\section*{Energy balance for a buried layer}

A layer of thickness $h$ lies between a thick substrate and a cap of thickness $t$, and carries an equibiaxial misfit strain of magnitude $f$. The premises are isotropic linear elasticity, one shear modulus $\mu$ and one Poisson ratio $0\le\nu<1/2$ throughout, unstrained barriers, and a threading dislocation that already crosses the stack and glides without lattice friction. The layer stress has magnitude $\sigma=2\mu(1+\nu)f/(1-\nu)$.

Take $t\to\infty$ first. The part of the dislocation inside the layer advances on a plane inclined at $\theta$ to the interfaces. It leaves a dipole: two antiparallel misfit segments, one in each interface, a distance $d=h/\sin\theta$ apart. The Burgers vector has length $b$, lies in the slip plane and has the sign that relieves the misfit. It makes an angle $\beta$ with the segments and an angle $\lambda$ with the interface direction normal to them, so $\cos\lambda=\sin\beta\cos\theta$. All three angles lie between $0$ and $\pi/2$.

The resolved shear stress is $\tau=\sigma\sin\theta\cos\lambda$, and its work per unit advance is
\begin{equation}
W=\tau b d=\sigma b h\cos\lambda .
\end{equation}
At separation $s$ the segments attract with a force $K/s$ per unit length, summed over edge and screw components. Integration gives the dipole energy per unit length,
\begin{equation}
E=K\ln\frac{d}{r_0},\qquad
K=\frac{\mu b^2}{2\pi}\left(\frac{\sin^2\beta}{1-\nu}+\cos^2\beta\right).
\end{equation}
The core length $r_0$ absorbs the core energy, and we require $d\gg r_0$. Setting $W=E$ defines the critical thickness:
\begin{equation}\label{eq:hc}
h_c=\ell\ln\frac{h_c}{r_0\sin\theta},\qquad
\ell=\frac{b\,(1-\nu\cos^2\beta)}{4\pi(1+\nu)f\cos\lambda}.
\end{equation}
With the assumed core length $r_0=b/e$, where $e$ is the base of natural logarithms, the logarithm reads $\ln[h_c/(b\sin\theta)]+1$.

\section*{Dimensional analysis}

Both $W$ and $E$ are proportional to $\mu$, so the modulus cancels and $h_c/b$ is a function of $f$, $\nu$, $\theta$, $\beta$ and $r_0/b$. Measuring thickness in units of $\ell$ collects these five into one group $A$:
\begin{equation}\label{eq:u}
u-\ln u=L,\qquad u=\frac{h_c}{\ell},\qquad L=\ln A,\qquad A=\frac{\ell}{r_0\sin\theta}.
\end{equation}
The left side has its minimum value, 1, at $u=1$, so two roots exist for $A>e$. The critical dipole width is $d_c=r_0e^u$. The root $u<1$ violates $d\gg r_0$ and is discarded. Above the root $u>1$, $W$ exceeds $E$ and glide lowers the energy. Differentiating Eq.~\eqref{eq:hc} gives the sensitivities
\begin{equation}\label{eq:sens}
\frac{\partial\ln h_c}{\partial\ln f}=-1-\frac{1}{u-1},\qquad
\frac{\partial\ln h_c}{\partial\ln r_0}=-\frac{1}{u-1}.
\end{equation}

\section*{Small and large misfit}

Since $A\propto1/f$, small misfit means large $L$. Iterating $u=L+\ln u$ from $u=L$ gives
\begin{equation}\label{eq:small}
h_c\simeq\ell\left(L+\ln L+\frac{\ln L}{L}\right).
\end{equation}
The leading behavior is $f^{-1}\ln(1/f)$, and the sensitivity to the core length fades as $1/L$.

At large misfit the two roots merge when $A=e$, that is, at
\begin{equation}
f_*=\frac{b\,(1-\nu\cos^2\beta)}{4\pi e(1+\nu)\,r_0\sin\theta\cos\lambda}.
\end{equation}
With $\delta=\ln(f_*/f)$, Eq.~\eqref{eq:u} expands as $(u-1)^2/2-(u-1)^3/3+\dots=\delta$, whose inversion is
\begin{equation}
u=1+\sqrt{2\delta}+\tfrac{2}{3}\delta+\dots
\end{equation}
At $f_*$ the dipole width is $er_0$, so the premise $d\gg r_0$ is lost before this end point is reached. We place the crossover between the two misfit regimes where the two terms of the misfit exponent in Eq.~\eqref{eq:sens} are equal. This gives $u=2$, $A=e^2/2$ and $f=2f_*/e$.

\section*{Slip geometry}

To separate the angles, write
\begin{equation}
\ell=\frac{\ell_0}{\cos\theta},\qquad
\ell_0=\frac{b\,g(\beta)}{4\pi(1+\nu)f},\qquad
g=\frac{1-\nu}{\sin\beta}+\nu\sin\beta .
\end{equation}
Then $A=\ell_0/(r_0\sin\theta\cos\theta)$ diverges at both ends of the range of $\theta$, and Eq.~\eqref{eq:small} applies at both. For a shallow plane, $h_c\simeq\ell_0(L+\ln L)$ with $L\simeq\ln[\ell_0/(r_0\theta)]$: the divergence is logarithmic and comes from the widening dipole. For a steep plane, with $\epsilon=\pi/2-\theta$, $h_c\simeq(\ell_0/\epsilon)(L+\ln L)$ with $L\simeq\ln[\ell_0/(r_0\epsilon)]$: here the work per unit thickness vanishes as well.

For $\ell_0>er_0/2$ the root exists at every inclination, and at fixed $b$ and $\beta$
\begin{equation}
\frac{\partial\ln h_c}{\partial\theta}=\frac{u\tan\theta-\cot\theta}{u-1}.
\end{equation}
The shallow and steep regimes therefore meet in a minimum of $h_c$ at $\tan^2\theta=1/u$, below $\pi/4$.

Near screw character, $g\simeq(1-\nu)/\beta+(1+5\nu)\beta/6$ diverges. Near edge character, $g\simeq1+(1-2\nu)(\pi/2-\beta)^2/2$. Because $\nu<1/2$, $g$ decreases throughout, and the pure edge has the smallest $h_c$ at given $b$ and $\theta$. For that case the Poisson ratio enters through $\ell\propto1/(1+\nu)$ and produces no singular limit.

\section*{Thick and thin caps}

Now take pure edge segments, $\beta=\pi/2$, under a traction-free surface. Let $z$ be a complex coordinate whose imaginary part is the depth; a bar denotes conjugation and a prime $d/dz$. In an infinite body a dislocation at $z_0$ has the Muskhelishvili potential $\Phi_0=\gamma/(z-z_0)$, with $\gamma=Ke^{i\theta}/(2ib)$. Its surface tractions are canceled by the image potentials
\begin{equation}
\Phi=-\frac{\gamma}{z-\bar z_0}-\frac{\bar\gamma\,(z_0-\bar z_0)}{(z-\bar z_0)^2},\qquad
\Psi=-\frac{\bar\gamma}{z-\bar z_0}-\Phi-z\Phi' .
\end{equation}
These add a shear stress $\mathrm{Im}[e^{2i\theta}(\bar z\Phi'+\Psi)]$ on the slip plane. Take this stress for $z_0=it$, subtract that for $z_0=it+de^{i\theta}$, integrate along the strip between the segments and multiply by $b/2$. The dipole energy becomes
\begin{equation}\label{eq:cap}
\begin{aligned}
E&=K\left[\ln\frac{d}{r_0}+\frac{\ln(1-q)-q+2q^2\cos^2\theta}{2}\right],\\
q&=\frac{d^2}{d^2+4t(t+h)} .
\end{aligned}
\end{equation}

For $t\gg d$ the added term in the bracket tends to $-q\simeq-d^2/(4t^2)$. The work is unchanged, so linearizing $W=E$ gives the leading shift
\begin{equation}
\frac{\Delta h_c}{h_c}\simeq-\frac{1}{u-1}\left(\frac{d_c}{2t}\right)^2 .
\end{equation}

For $r_0\ll t\ll h$ the upper segment is screened by the surface. Equation~\eqref{eq:cap} then separates into $E_1(t)+E_1(t+h)$, where
\begin{equation}
E_1(y)=\frac{K}{2}\left[\ln\frac{2y}{r_0}+\frac{\cos2\theta}{2}\right]
\end{equation}
is the energy of one segment at depth $y$.

A finite cap allows a second mode: the threading arm in the cap glides too, and a single segment is left in the lower interface. The cap is unstressed, so the work is again $W$. The balance $W=E_1(t+h)$ gives the threshold
\begin{equation}\label{eq:single}
h_1=\frac{\ell}{2}\left[\ln\frac{2(t+h_1)}{r_0}+\frac{\cos2\theta}{2}\right].
\end{equation}
At $t=0$ this is the uncapped thickness $h_0=\ell u_0/2$, where $u_0-\ln u_0=L-\kappa$ and $\kappa=-\ln\sin\theta-\tfrac12\cos2\theta$. In the limit of small misfit at fixed $\theta$, where $L\gg1$ and $L\gg\kappa$, comparison with Eq.~\eqref{eq:u} gives
\begin{equation}
\frac{h_c}{h_0}=\frac{2u}{u_0}\simeq2\left(1+\frac{\kappa}{L}\right).
\end{equation}
In this limit deep burial doubles the critical thickness, apart from a logarithmic correction.

For $t\ll h_0$, linearizing Eq.~\eqref{eq:single} gives $h_1\simeq h_0+t/(u_0-1)$. For $t\gg h_1$, $h_1$ grows as $(\ell/2)\ln t$. The mode with the smaller threshold sets the limit, and $h_1$ reaches $h_c$ at
\begin{equation}\label{eq:cross}
t_\times=\frac{d_c^2}{2r_0}\exp\left(-\frac{\cos2\theta}{2}\right)-h_c .
\end{equation}
At this depth $q$ is of order $(r_0/d_c)^2$, which justifies using the infinite-cap $h_c$ here. In this frictionless model, ``deeply buried'' therefore means $t>t_\times$, a stronger condition than $t\gg h_c$.

\section*{An InGaN well in GaN}

Model the stack as a hexagonal crystal with interfaces parallel to the basal plane, assumed lattice constants $a=0.32$~nm and $c=0.52$~nm, and an assumed misfit $f=0.1\,x$ at indium fraction $x$. Basal planes ($\theta=0$) and prismatic planes ($\theta=\pi/2$) carry no resolved shear stress. We therefore take the inclined system $\{11\bar22\}\langle11\bar2\bar3\rangle$, whose misfit segments are pure edge. It has $b=\sqrt{a^2+c^2}=0.611$~nm and $\tan\theta=c/a$, so $\lambda=\theta=58.4^\circ$.

The isotropic medium is matched to the compiled GaN values $C_{11}=390$~GPa and $C_{44}=105$~GPa (Oses 2018) through $\mu=C_{44}$ and $C_{11}=2\mu(1-\nu)/(1-2\nu)$, giving $\nu=0.316$. With $r_0=b/e$, the model yields the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$x$ & $h_c$ (nm) & Eq.~\eqref{eq:small} (nm) & $h_0$ (nm) & $t_\times$ ($\mu$m)\\
\hline
0.05 & 86.1 & 85.9 & 39.8 & 28.4\\
0.1 & 37.1 & 37.0 & 16.9 & 5.26\\
0.2 & 15.5 & 15.3 & 6.84 & 0.905\\
0.3 & 9.06 & 8.91 & 3.90 & 0.307\\
\hline
\end{tabular}
\end{center}

The end point is $f_*=0.135$ and the misfit crossover is $f=0.0997$, so all four wells lie on the small-misfit side.

At $x=0.1$ the local scaling is $h_c\propto f^{-1.23}\,r_0^{-0.234}$, and $h_c/h_0=2.20$. The minimum over inclination at fixed $b$ lies at $23.0^\circ$, which puts the chosen slip system on the steep side. A cap of 100~nm on this well is thinner than $t_\times$, so the single-segment mode governs. Equation~\eqref{eq:single} then limits the well to 23.9~nm, against 37.1~nm under deep burial.

Compared with the dipole threshold, which follows from $W=E$ with Eq.~\eqref{eq:cap}, the single-segment threshold $h_1$ approaches $h_c$ far more slowly, as the plot against cap thickness shows for $x=0.1$ on the same slip system. The dipole threshold is close to $h_c$ once the cap is a few times thicker than the well, whereas $h_1$ climbs from $h_0=16.9$~nm only logarithmically at large $t$. The lower curve sets the limit, so the single segment governs until the two cross at $t_\times=5.26~\mu$m.

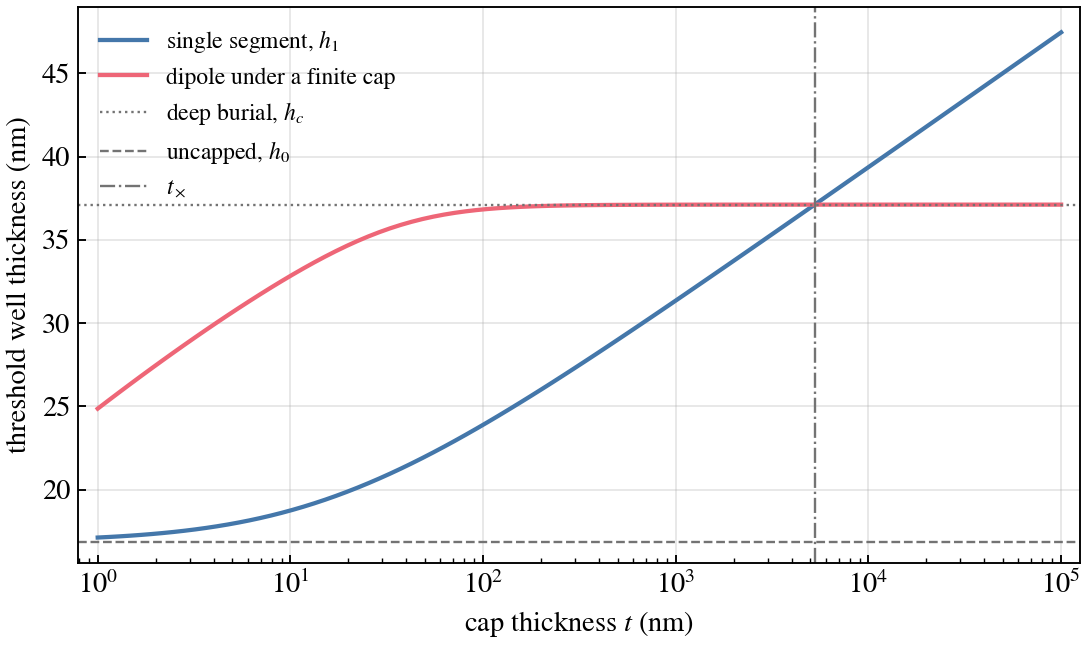

